\section*{Is the complex thermalised? The premise behind the two-bottleneck law}

Germylene inserts into germane through a bound complex,
\[
\mathrm{GeH_2+GeH_4}\;\rightleftharpoons\;\text{complex}\;\rightarrow\;\mathrm{Ge_2H_6}.
\]
Let $k_a$ be the rate constant of association, $k_{-a}$ that of redissociation and $k_r$ that of rearrangement over the inner barrier. The last step is taken as irreversible. If the complex is stationary and thermalised,
\begin{equation}
\frac1{k_{\rm th}}=\frac1{k_a}+\frac1{k_{\rm in}},\qquad k_{\rm in}=\frac{k_a}{k_{-a}}\,k_r .
\label{eq:law}
\end{equation}
With the activation energy defined as $-d\ln k/d(1/k_BT)$, differentiation gives
\begin{equation}
E_{\rm th}=\frac{k_{\rm th}}{k_a}E_a+\frac{k_{\rm th}}{k_{\rm in}}E_{\rm in}.
\label{eq:Eact}
\end{equation}
This is negative when $E_{\rm in}/k_{\rm in}<-E_a/k_a$, which for $E_a\ge0$ requires $E_{\rm in}<0$. The premise examined here is the word \emph{thermalised}. Stationarity is kept.

\subsection*{Where the premise enters}

A complex of internal energy $E$, measured from its minimum, redissociates at rate $x(E)$ and rearranges at rate $y(E)$. Let $f(E)$ be the normalised thermal energy distribution of the complex, and let $\langle\cdot\rangle$ be the average over $f$. Then $k_{-a}=\langle x\rangle$ and $k_r=\langle y\rangle$. These two constants describe the complex if its energies follow $f$, and that is where the premise enters.

To drop it, let collisions with the bath gas occur at rate $\omega$, each one redrawing the energy from $f$ (strong collisions). The reactants stay thermal. Write $g(E)$ for the density of complexes per unit energy divided by $[\mathrm{GeH_2}][\mathrm{GeH_4}]$, and set $G=\int g\,dE$, $K=k_a/k_{-a}$ and $s=x+y$. By detailed balance, complexes form at energy $E$ at the rate $Kfx$. The stationary balance is
\begin{equation}
Kfx+\omega(fG-g)-s\,g=0 .
\label{eq:balance}
\end{equation}
For $\omega\to\infty$ it gives $g=fG$, and integration over $E$ then returns \eqref{eq:law}. 

\subsection*{The first correction}

Let $p=k_{-a}/(k_{-a}+k_r)$ and $q=1-p$. These are the weights in \eqref{eq:Eact}: $k_{\rm th}/k_{\rm in}=p$ and $k_{\rm th}/k_a=q$. At leading order $G=Kp$. Inserting this in the terms of order $1/\omega$ gives
\begin{equation}
g=f\left[G+\frac{K}{\omega}\,w\right]+O(\omega^{-2}),\qquad w=x-ps=qx-py,\qquad \langle w\rangle=0 .
\end{equation}
Integrating \eqref{eq:balance} over energy gives $K\langle x\rangle=\int s\,g\,dE$, hence
\begin{equation}
G=Kp-\frac{K\langle sw\rangle}{\omega\langle s\rangle}+O(\omega^{-2}).
\end{equation}
The insertion rate constant is $k=\int y\,g\,dE$. Since $y-qs=-w$,
\begin{equation}
k=k_{\rm th}+\frac K\omega\langle (y-qs)\,w\rangle+\dots
 =k_{\rm th}-\frac K\omega\langle w^2\rangle+\dots
\end{equation}
With $k_{\rm th}=Kpq\langle s\rangle$ and $w=pq\langle s\rangle\,(x/k_{-a}-y/k_r)$ this becomes
\begin{equation}
k= k_{\rm th}(1-\delta+\dots),\qquad
\delta=\frac{1}{\omega}\,\frac{k_{-a}k_r}{k_{-a}+k_r}
\left\langle\left(\frac{x}{k_{-a}}-\frac{y}{k_r}\right)^{2}\right\rangle .
\label{eq:delta}
\end{equation}
The correction lowers the rate. It vanishes if both channels depend on energy in the same way, because the branching ratio is then the same at every energy.

\subsection*{When $\delta$ is not small}

Solving \eqref{eq:balance} for $g$ and integrating gives the rate at any $\omega$:
\begin{equation}
\frac kK=\left\langle\frac{xy}{\omega+s}\right\rangle+\omega\,\frac{XY}{X+Y},\qquad
X=\left\langle\frac{x}{\omega+s}\right\rangle,\quad
Y=\left\langle\frac{y}{\omega+s}\right\rangle .
\label{eq:full}
\end{equation}
The first term counts complexes that react before any collision, the second those that collide at least once.

Bounds follow from a circuit analogy. Divide the energy axis into bins and let $f$ also denote the population of a bin. Equation \eqref{eq:balance} is then Kirchhoff's current law for a bin at potential $g/f$. The bin is joined to a source at potential $K$ by the conductance $fx$, to ground by $fy$, and to a common hub at potential $G$ by $\omega f$. The current to ground is $k$, so the network has resistance $K/k$.

By Rayleigh's monotonicity law for positive resistances, lowering $\omega$ cannot raise $k$. Thomson's principle states that no trial flow dissipates less than the true flow of the same total current. Take as trial flow the currents of the limit $\omega\to\infty$. Its hub links carry $fKw$, which adds $K^2\langle w^2\rangle/\omega$ to the dissipation $Kk_{\rm th}$. Therefore
\begin{equation}
\frac{k_{\rm th}}{1+\delta}\;\le\; k\;\le\; k_{\rm th}.
\label{eq:bounds}
\end{equation}
The fractional deficit $\Delta=1-k/k_{\rm th}$ is at most $\delta/(1+\delta)$. At fixed temperature it is largest at zero pressure, where \eqref{eq:full} reduces to $k=K\langle xy/s\rangle$.

\subsection*{Size for germylene and germane}

Take a total pressure of 100 torr and a model complex of $m=$ 9 classical oscillators (assumed), for which
\begin{equation}
f=\frac{E^{m-1}e^{-E/k_BT}}{\Gamma(m)(k_BT)^m},\qquad
x=A_a\left(1-\frac{D}{E}\right)^{m-1},\qquad
y=A_r\left(1-\frac{B}{E}\right)^{m-1}
\end{equation}
above the thresholds $D$ and $B$, with $x$ and $y$ zero below them. The thermal averages are $k_{-a}=A_ae^{-D/k_BT}$ and $k_r=A_re^{-B/k_BT}$. The remaining parameters are assumed as well:
\begin{itemize}
\item well depth $D=$ 0.25 eV and inner barrier $B=$ 0.20 eV, both measured from the complex, so that the inner barrier is submerged by $D-B$;
\item prefactors $A_a=$ 10¹³ s$^{-1}$ and $A_r=$ 10¹² s$^{-1}$;
\item collision rate $\omega=Z\,P/k_BT$, with $P$ the total pressure and $Z=$ 5 × 10⁻¹⁰ cm$^3$\,s$^{-1}$;
\item a temperature-independent $k_a$, so that $E_a=0$ and $E_{\rm in}=B-D$.
\end{itemize}

In the table, $\Delta$ comes from \eqref{eq:full} at the stated pressure and $\Delta_0$ is its zero-pressure value. At the pressure $P_{10}=10\,\delta P$ the first correction has fallen to $1/10$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $k_{\rm th}/k_{\rm in}$ & $\delta$ & $\Delta$ (\%) & $\Delta_0$ (\%) & $P_{10}$ (atm)\\
\hline
300 & 0.59 & 3.3 & 9.2 & 11 & 4.3\\
450 & 0.73 & 5.8 & 4.5 & 5.0 & 7.6\\
600 & 0.79 & 7.6 & 2.4 & 2.5 & 10\\
\hline
\end{tabular}
\end{center}

The second column exceeds one half in each row, so the inner barrier is the larger of the two resistances in \eqref{eq:law}. The first correction $\delta$ exceeds one in each row. Used linearly, it would make the rate negative, so the first-order formula cannot be used at this pressure. The actual loss of rate is $\Delta$, and $\Delta_0$ caps it at every pressure.

The fractional deficit $\Delta$ is plotted against the total pressure through its two upper limits, $\delta/(1+\delta)$ and $\Delta_0$, at 300 K and with the model parameters above; the single point is the value from \eqref{eq:full} at 100 torr. The limits cross near 2500 torr: below this pressure $\Delta_0$ is the tighter one, above it $\delta/(1+\delta)$. The point lies just under $\Delta_0$ and far below $\delta/(1+\delta)$.

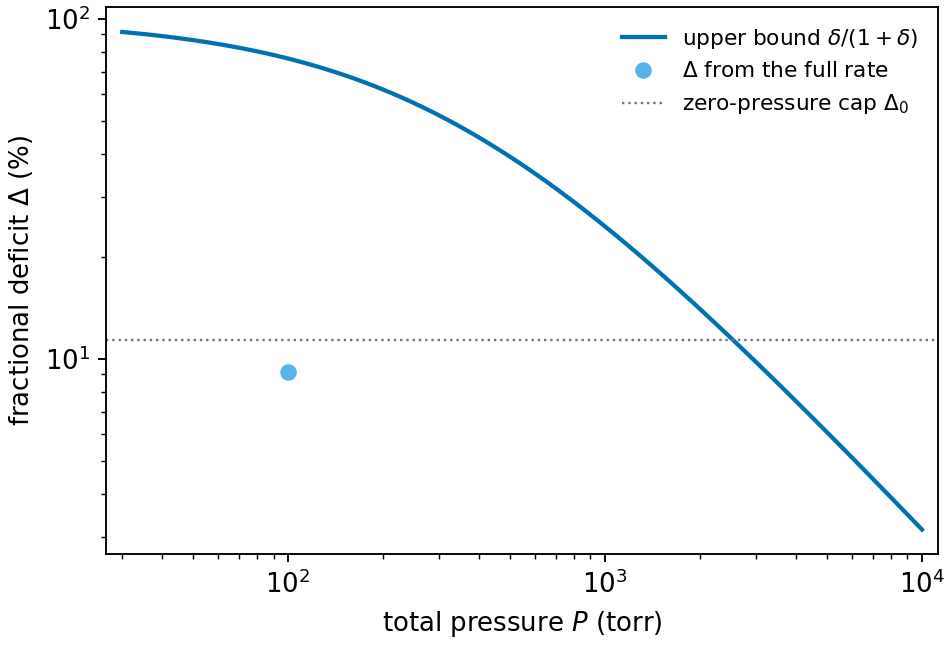

The activation energy can be compared in the same way. Between 300 and 600 K, the two-point value $-\Delta(\ln k)/\Delta(1/k_BT)$, where $\Delta(\cdot)$ here denotes the difference between the end temperatures, is −34.9 meV for the thermalised law and −31.2 meV from \eqref{eq:full} at constant pressure. In this model the sign stays negative when the premise of thermalisation is dropped.

For another reaction through a single complex, under the same assumptions (thermal reactants, strong collisions, irreversible last step), evaluate $\delta$ first. If it is small, \eqref{eq:bounds} certifies the two-bottleneck law to within the fraction $\delta/(1+\delta)$. If it is not, use \eqref{eq:full}, with $\Delta_0$ as the limit on the error.